## Appendix: Limits and scaling of effective coordination numbers

**Premises.** Take single scattering of plane waves, linear polarisation $\hat\epsilon$ and one shell of $N$ like neighbours at distance $R$, with bond $j$ at angle $\theta_j$ to $\hat\epsilon$. $N^*$ is the EXAFS amplitude divided by the direction-averaged amplitude of one neighbour.

An $s$ core level (K, L$_1$) emits a $p$ wave of amplitude $\cos\theta$. Its square averages to 1/3, so $N^*=3\sum_j\cos^2\theta_j$.

A filled $p$ level (L$_{2,3}$) emits $d$ and $s$ waves with real radial matrix elements $M_d$, $M_s$. Let $c=M_s/M_d>0$, and let their phase shifts differ by a multiple of $2\pi$. The outgoing factor $(-i)^l$ reverses the $d$ wave relative to the $s$ wave, so initial orbital $p_i$ sends along the bond direction $\hat n$

$$f_i\propto-\left(n_i\cos\theta-\tfrac13\epsilon_i\right)+\tfrac{c}{3}\epsilon_i .$$

Dividing $\sum_i f_i^2$ by its angular average gives

$$N^*=\sum_j\left[1+g\,(3\cos^2\theta_j-1)\right],\qquad g=\frac{1/2-c}{1+c^2/2}.$$

The K and L$_1$ result is the case $g=1$.

**Dimensional analysis.** Let the neighbours lie a height $h$ below the adsorbate at lateral distance $\rho$. $N^*$ is dimensionless, so the lengths enter through $u=h/\rho$ alone.

**Matrix-element ratio.**

- Small $c$: $g=\frac12-c-\frac{c^2}{4}+\dots$ To first order, $N^*=\sum_j[(\frac12+c)+(\frac32-3c)\cos^2\theta_j]$.
- Large $c$: $g=-2/c+1/c^2+\dots$, and $N^*\to N$.
- Crossovers: the anisotropy vanishes at $c=1/2$ and is most negative, $g=-1/2$, at $c=2$.

**Geometry.** With in-plane polarisation averaged over azimuth, the ratio of normal to in-plane $N^*$ is

$$Q=\frac{(1-g)+(1+2g)u^2}{(1+g/2)+(1-g)u^2}.$$

For K edges $Q=2u^2$ at every $u$. For $0<g<1$:

- Small $u$: $Q=\dfrac{1-g}{1+g/2}+\dfrac{9g/2}{(1+g/2)^2}u^2+\dots$
- Large $u$: $Q=\dfrac{1+2g}{1-g}-\dfrac{9g/2}{(1-g)^2u^2}+\dots$
- Crossovers: the two numerator terms are equal at $u^2=(1-g)/(1+2g)$, the two denominator terms at $u^2=(1+g/2)/(1-g)$. $Q=1$ at $u^2=1/2$ for every such $g$, and for K edges too.

**c(2×2) Cl on Cu(100).** The model counts the nearest top-layer Cu atoms and assumes a surface Cu–Cu spacing $a=$ 2.5 Å, a Cl–Cu distance $R=$ 2.4 Å at each candidate site, and $c=$ 0.2. The first-order L$_{2,3}$ weights are then 0.7 and 0.9; the full expression has $g=$ 0.294.

The lateral distances are $\rho=0$ (atop), $a/2$ (bridge) and $a/\sqrt2$ (hollow), with $u^2=R^2/\rho^2-1$. Bridge values average two perpendicular domains.

| Site | $N$ | K, normal | K, in-plane | K, $Q$ | L$_{2,3}$, normal | L$_{2,3}$, in-plane | L$_{2,3}$, $Q$ |
|---|---|---|---|---|---|---|---|
| Hollow | 4 | 5.49 | 3.26 | 1.69 | 4.44 | 3.78 | 1.17 |
| Bridge | 2 | 4.37 | 0.814 | 5.37 | 2.70 | 1.65 | 1.63 |
| Atop | 1 | 3 | 0 | diverges | 1.59 | 0.706 | 2.25 |

The hollow has $u^2=$ 0.843, between the L$_{2,3}$ crossovers at 0.444 and 1.62; the bridge, at 2.69, lies above both.

The K-edge ratio $Q$ grows in proportion to $u^2$, whereas the L$_{2,3}$ ratio only rises from a plateau at 0.615 to one at 2.25, as plotted here against $u^2$ with $c=$ 0.2 held fixed for L$_{2,3}$. The curves cross at $Q=1$, and at both marked sites, hollow and bridge, the K-edge ratio is the larger.

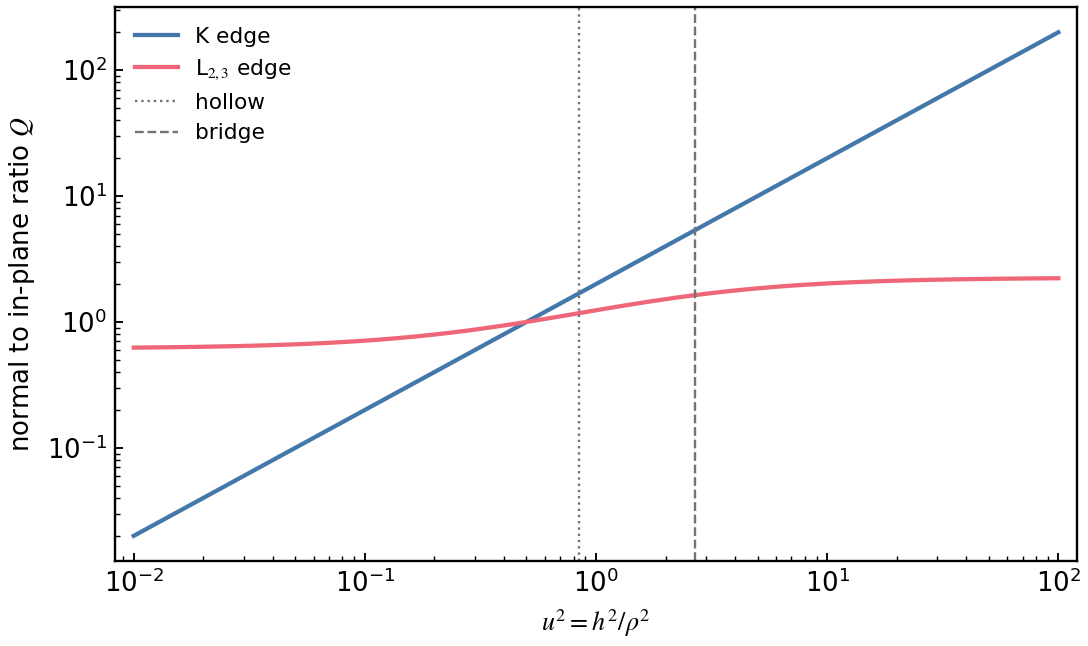

At K edges $Q=4R^2/a^2-2$ for the hollow and $8R^2/a^2-2$ for the bridge. Conversely,

$$\rho=R\sqrt{\frac{2}{2+Q}},$$

so $Q$ together with $R$ and $a$ selects among the three sites.